\section*{Polarisation charge of a linearly graded nitride layer}

\subsection*{Premises and sign conventions}

I treat a wurtzite nitride layer that occupies $0<z<L$ and is homogeneous in the plane. The axis $z$ is the growth direction and points along $+c$, the metal-polar direction of the crystal. All vectors have a $z$ component alone, and a positive component points along $+z$. The elementary charge is $q>0$, and $\varphi$ is the electrostatic potential, so that $E=-d\varphi/dz$.

I write $P(z)$ for the polarisation that the material at height $z$ has at zero electric field, in the strain state in which it sits in the layer. It contains the spontaneous part and the piezoelectric part. The response to a field is taken as linear, with a permittivity $\varepsilon$ along $z$ that is uniform in the layer. The total polarisation is then
\begin{equation}
P_{\rm tot}=P(z)+(\varepsilon-\varepsilon_0)E .
\label{eq:ptot}
\end{equation}

The layer joins material of its own composition at each end: the bottom composition continues below $z=0$ and the top composition continues above $z=L$. The strain state is continuous there too, so $P$ has no jump at either plane.

\subsection*{From Gauss's law to the bound charge}

The displacement is $D=\varepsilon_0E+P_{\rm tot}$, and Gauss's law reads $dD/dz=\rho_{\rm f}$, where $\rho_{\rm f}$ is the charge density of carriers, ionised dopants and charged defects. With \eqref{eq:ptot} the displacement becomes $D=\varepsilon E+P(z)$, and therefore
\begin{equation}
\frac{d(\varepsilon E)}{dz}=\rho_{\rm f}+\rho_{\rm pol},
\qquad
\rho_{\rm pol}=-\frac{dP}{dz}.
\label{eq:gauss}
\end{equation}
The gradient of $P$ acts as a fixed charge density. The bound charge induced by the field itself is contained in $\varepsilon$, so I do not count it again in $\rho_{\rm pol}$.

A jump of $P$ at a plane $z_j$ follows from the same equation. I integrate $-dP/dz$ over an interval around $z_j$ and let its width go to zero. This leaves the sheet charge
\begin{equation}
\sigma_j=P(z_j^-)-P(z_j^+).
\label{eq:sheet}
\end{equation}
Since $P$ is continuous at $z=0$ and $z=L$, the two ends of the layer carry no sheet charge.

\subsection*{The mean density}

Let $\Delta P=P(L)-P(0)$. Integrating $\rho_{\rm pol}$ over the layer gives
\begin{equation}
\int_0^L\rho_{\rm pol}\,dz=P(0)-P(L)=-\Delta P .
\label{eq:total}
\end{equation}
The total depends on the two end values of $P$ and not on the path between them. Dividing by $L$, I obtain the signed mean density and the corresponding number density,
\begin{equation}
\bar\rho=-\frac{\Delta P}{L},
\qquad
N_{\rm pol}=\frac{|\Delta P|}{qL}.
\label{eq:npol}
\end{equation}
The number density is positive by definition. The sign of the charge is kept in $\bar\rho$, and it is opposite to the sign of $\Delta P$.

\subsection*{In what sense the uniform density is equivalent}

I compare the true layer with one that carries the uniform density $\bar\rho$. Both have the same $\rho_{\rm f}$ and the same field at $z=0$. Integrating \eqref{eq:gauss} from $0$ to $z$ for each and subtracting gives
\begin{equation}
\varepsilon\,(E_{\rm true}-E_{\rm unif})
=-\left[P(z)-P(0)-\Delta P\,\frac{z}{L}\right].
\label{eq:ediff}
\end{equation}
The bracket vanishes at $z=L$. The two layers thus produce the same field beyond the grade, whatever the shape of $P(z)$. Inside, the fields differ by the departure of $P(z)$ from its chord.

The local density needs a condition on the curvature. Suppose that $|d^2P/dz^2|\le B$ in the layer. The mean slope is the average of $P'(s)$ over $s$, so
\begin{equation}
P'(z)-\frac{\Delta P}{L}=\frac1L\int_0^L\left[P'(z)-P'(s)\right]ds .
\end{equation}
The integrand is at most $B|z-s|$ in magnitude. Hence
\begin{equation}
\left|P'(z)-\frac{\Delta P}{L}\right|
\le\frac{B}{2L}\left[z^2+(L-z)^2\right]\le\frac{BL}{2}.
\label{eq:bound}
\end{equation}
The last step uses $z^2+(L-z)^2\le L^2$ for $0\le z\le L$. I call $P$ nearly linear when $BL/2$ is small against $|\Delta P|/L$. The charge density is then nearly uniform and has one sign throughout the layer.

\subsection*{Linear composition with a curved polarisation}

Let $y$ be the gallium fraction of Al$_{1-y}$Ga$_y$N. The grade starts at AlN and is linear, $y=Yu$ with $u=z/L$. For the strained alloy I use the quadratic model
\begin{equation}
P(y)=P_{\rm A}+g\,y+b\,y^2 ,
\label{eq:py}
\end{equation}
where $P_{\rm A}$ belongs to AlN. The difference between the ends is
\begin{equation}
\Delta P=gY+bY^2 ,
\label{eq:dp}
\end{equation}
so $P_{\rm A}$ cancels. For $\Delta P\neq0$ I separate the chord from the curvature by writing
\begin{equation}
P=P_{\rm A}+\Delta P\left[u+\kappa\,u(1-u)\right].
\label{eq:pu}
\end{equation}
The coefficient of $u^2$ must be $bY^2=-\kappa\,\Delta P$, which gives
\begin{equation}
\kappa=-\frac{bY}{g+bY}.
\label{eq:kappa}
\end{equation}
The coefficient of $u$ then agrees as well, because $\Delta P(1+\kappa)=\Delta P-bY^2=gY$.

Differentiating \eqref{eq:pu} with $du/dz=1/L$, I find the local bound charge
\begin{equation}
\rho_{\rm pol}(u)=-\frac{\Delta P}{L}\,f(u),
\qquad f(u)=1+\kappa(1-2u).
\label{eq:local}
\end{equation}
The factor $f$ runs linearly from $1+\kappa$ at the bottom to $1-\kappa$ at the top, and its mean is 1. The largest relative departure from the uniform density is $|\kappa|$. This is the value that \eqref{eq:bound} gives with $B=2|\kappa\,\Delta P|/L^2$, so the bound is attained. For $|\kappa|<1$ the charge keeps one sign across the grade.

The potential shows how far the equivalence carries inside the layer. I set $\rho_{\rm f}=0$ and $E(0)=0$. Equation \eqref{eq:gauss} gives $\varepsilon E=-\Delta P[u+\kappa u(1-u)]$, and the potential difference is
\begin{equation}
\varphi(L)-\varphi(0)=-L\int_0^1E\,du
=\frac{\Delta P\,L}{2\varepsilon}\left(1+\frac{\kappa}{3}\right).
\label{eq:drop}
\end{equation}
The uniform density gives the same expression with $\kappa=0$. The curvature changes the potential difference by the fraction $\kappa/3$.

\subsection*{A staircase gives the same charge}

I also check the result for a grade made of $m$ equal steps, with $P$ linear in composition. The jumps sit at $u_j=(j-\tfrac12)/m$ for $j=1,\dots,m$, and each raises $P$ by $\Delta P/m$. By \eqref{eq:sheet} each jump carries the sheet charge $-\Delta P/m$. The sum over the $m$ jumps is $-\Delta P$, in agreement with \eqref{eq:total}.

Between jumps $j$ and $j+1$ the polarisation has risen by $j\,\Delta P/m$ over a thickness $L/m$. Above the last jump there remains a thickness $L/(2m)$ with the full rise. With $\rho_{\rm f}=0$ and $E(0)=0$ the potential difference is therefore
\begin{equation}
\frac{\Delta P\,L}{\varepsilon}
\left[\sum_{j=1}^{m-1}\frac{j}{m^2}+\frac1{2m}\right]
=\frac{\Delta P\,L}{2\varepsilon}.
\end{equation}
This is the value for the uniform density, for every $m$. The staircase and the straight line differ by at most $|\Delta P|/(2m)$ in $P$, so the local field difference is at most $|\Delta P|/(2m\varepsilon)$ and vanishes as $m$ grows.

\subsection*{Which carriers the charge can induce}

Let $n$ and $p$ be the electron and hole densities, and let $N_+$ and $N_-$ be the densities of singly positive and singly negative fixed centres, such as ionised donors and acceptors. Then $\rho_{\rm f}=q(p-n+N_+-N_-)$. Where the total charge density in \eqref{eq:gauss} vanishes,
\begin{equation}
p-n=\frac1q\frac{dP}{dz}-N_++N_- .
\label{eq:neutral}
\end{equation}

First I take a layer without charged centres. If $P$ rises along $z$, the bound charge is negative. Since $n\ge0$, equation \eqref{eq:neutral} demands $p\ge P'/q>0$, so neutrality requires holes. If $P$ falls along $z$, the bound charge is positive, and $p\ge0$ demands $n\ge|P'|/q>0$, so neutrality requires electrons. For the uniform equivalent layer this reads
\begin{equation}
p-n=-\frac{\bar\rho}{q}=\frac{\Delta P}{qL}=
\begin{cases}
+N_{\rm pol}, & \Delta P>0 \quad\text{(holes)},\\
-N_{\rm pol}, & \Delta P<0 \quad\text{(electrons)}.
\end{cases}
\label{eq:sign}
\end{equation}

An integral form does not need neutrality at each point. Between two planes $z_1<z_2$ with equal fields, the integral of \eqref{eq:gauss} vanishes on the left, and without charged centres
\begin{equation}
\int_{z_1}^{z_2}(p-n)\,dz=\frac{P(z_2)-P(z_1)}{q}.
\end{equation}

Two reversals change the type of carrier. If the same composition sequence is grown along $-c$, the component of $P$ along the growth axis changes sign, and so does $\Delta P$. If the composition sequence is reversed at fixed polarity and each composition keeps its strain state, the end values exchange places and $\Delta P$ changes sign again. Both reversals together restore the original sign.

Charged defects enter through \eqref{eq:neutral}. In the uniform equivalent layer with $\Delta P>0$, a uniform density $N_+$ of positive centres and $N_-=0$, I get
\begin{equation}
p-n=N_{\rm pol}-N_+ .
\label{eq:comp}
\end{equation}
The excess of holes falls by one for each positive centre and vanishes at $N_+=N_{\rm pol}$.

\subsection*{Why the interior can be neutral}

It remains to show that the neutral state solves Poisson's equation in a graded layer, where the valence band edge varies with composition. I take the case $\Delta P>0$ without charged centres and set $n=0$. The holes are in equilibrium at temperature $T$ with Fermi level $E_{\rm F}$ and obey Boltzmann statistics with a uniform effective density of states $N_{\rm V}$. The band edge is taken as linear in composition, hence in $z$:
\begin{equation}
p=N_{\rm V}\exp\frac{E_{\rm V}-E_{\rm F}}{k_{\rm B}T},
\qquad
E_{\rm V}=E_0+az-q\varphi .
\end{equation}
For the uniform bound charge, neutrality requires $p=N_{\rm pol}$, so $E_{\rm V}$ must be constant. The potential that achieves this has the slope $a/q$ and no curvature. Its second derivative is zero, as Poisson's equation demands of a neutral region. The neutral state is therefore a solution, with a uniform field $-a/q$.

Now let $\psi$ be a deviation from this potential. The hole density becomes $p=N_{\rm pol}\exp(-q\psi/k_{\rm B}T)$, and Poisson's equation gives
\begin{equation}
\varepsilon\frac{d^2\psi}{dz^2}
=qN_{\rm pol}\left[1-\exp\left(-\frac{q\psi}{k_{\rm B}T}\right)\right].
\end{equation}
For $|\psi|\ll k_{\rm B}T/q$ the bracket reduces to $q\psi/k_{\rm B}T$, and
\begin{equation}
\frac{d^2\psi}{dz^2}=\frac{\psi}{\lambda^2},
\qquad
\lambda=\sqrt{\frac{\varepsilon k_{\rm B}T}{q^2N_{\rm pol}}}.
\label{eq:lambda}
\end{equation}
If both ends are held at the same small deviation $\psi_0$, the solution is
\begin{equation}
\psi(z)=\psi_0\,\frac{\cosh[(z-L/2)/\lambda]}{\cosh[L/(2\lambda)]}.
\end{equation}
At the centre the deviation is reduced by the factor $1/\cosh[L/(2\lambda)]$.

For the curved profile \eqref{eq:local} with $|\kappa|<1$, local neutrality asks for $p=N_{\rm pol}f$. The deviation that yields this density is $\psi=-(k_{\rm B}T/q)\ln f$. Since $f$ is linear in $z$ with slope $-2\kappa/L$,
\begin{equation}
\frac{d^2\psi}{dz^2}=\frac{k_{\rm B}T}{q}\,\frac{4\kappa^2}{L^2f^2}.
\end{equation}
Such a potential requires the space charge $-\varepsilon\psi''$. I compare its magnitude with the hole charge $qN_{\rm pol}f$ and find the ratio
\begin{equation}
\eta=\frac{4\kappa^2\lambda^2}{L^2f^3}
\le\frac{4\kappa^2\lambda^2}{L^2(1-|\kappa|)^3}.
\label{eq:eta}
\end{equation}
The locally neutral profile satisfies Poisson's equation up to this fraction of the local charge.

\subsection*{Numerical illustration: AlN to Al$_{0.7}$Ga$_{0.3}$N}

The grade starts at AlN, ends at $Y=0.3$ and has the thickness $L=300$ nm. It is grown along $+c$ and is coherently strained to AlN. For the polarisation model \eqref{eq:py} I assume $g=0.1$ C/m$^2$ and $b=-0.02$ C/m$^2$. The results below are those of this model.

Equation \eqref{eq:dp} gives $\Delta P=0.0282$ C/m$^2$. It is positive, so the bound charge is negative and the layer can hold induced holes. From \eqref{eq:npol},
\begin{equation}
N_{\rm pol}=\frac{\Delta P}{qL}=5.87 \times 10^{17}\ {\rm cm^{-3}} .
\end{equation}
The corresponding areal density is $N_{\rm pol}L=1.76 \times 10^{13}$ cm$^{-2}$.

The curvature parameter from \eqref{eq:kappa} is $\kappa=0.0638$. The local density therefore runs from $6.24 \times 10^{17}$ cm$^{-3}$ at the AlN end to $5.49 \times 10^{17}$ cm$^{-3}$ at the top, and the bound charge is negative throughout.

For the permittivity I use the static dielectric constant of AlN parallel to $c$, $9.21$ (compiled value, Feneberg 2013, temperature not stated), and assign it to the whole grade. Without mobile charge and with zero field at the bottom, \eqref{eq:drop} gives a potential difference of $53.0$ V. With holes present at $300$ K, the screening length \eqref{eq:lambda} is $\lambda=4.74$ nm, less than one fiftieth of the thickness. A small deviation at both ends is reduced at the centre by the factor $3.5 \times 10^{-14}$, and the bound in \eqref{eq:eta} is $4.9 \times 10^{-6}$.

Finally I add an assumed uniform density of positive centres, $N_+=10^{17}$ cm$^{-3}$. By \eqref{eq:comp} the uniform equivalent layer then has $p-n=4.87 \times 10^{17}$ cm$^{-3}$, which is still positive: the carriers in excess remain holes.

The polarisation-induced density $N_{\rm pol}$ is set against the density $N_+=10^{17}$ cm$^{-3}$ of positive centres, as a function of the thickness $L$ and for three gallium fractions $Y$ at the top of the grade, with $g=0.1$ C/m$^2$ and $b=-0.02$ C/m$^2$ held fixed. Each curve falls as $1/L$, and holes are in excess only where it lies above the line for $N_+$. For $Y=0.3$ the two densities meet at $L=1760$ nm, and a larger $Y$ moves this limit to thicker grades.

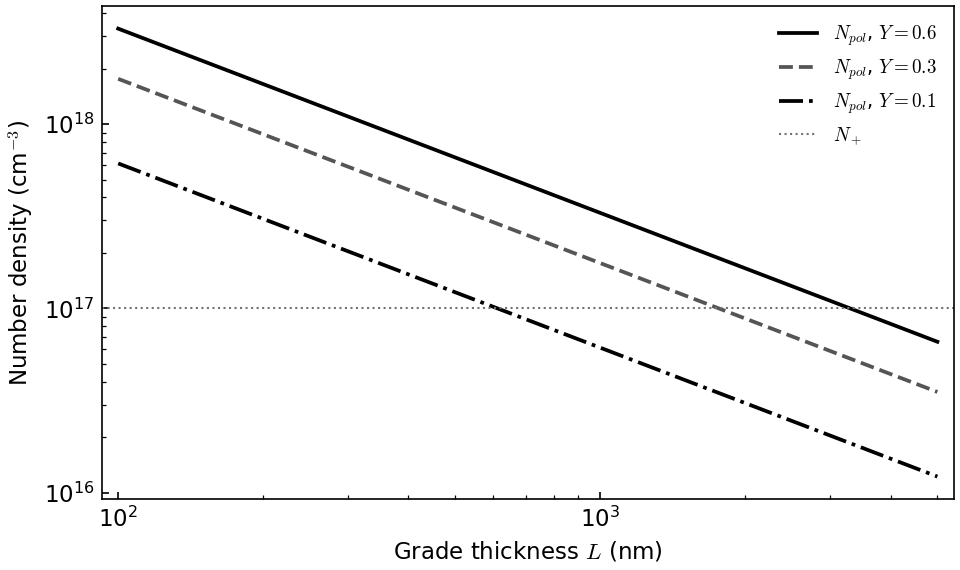

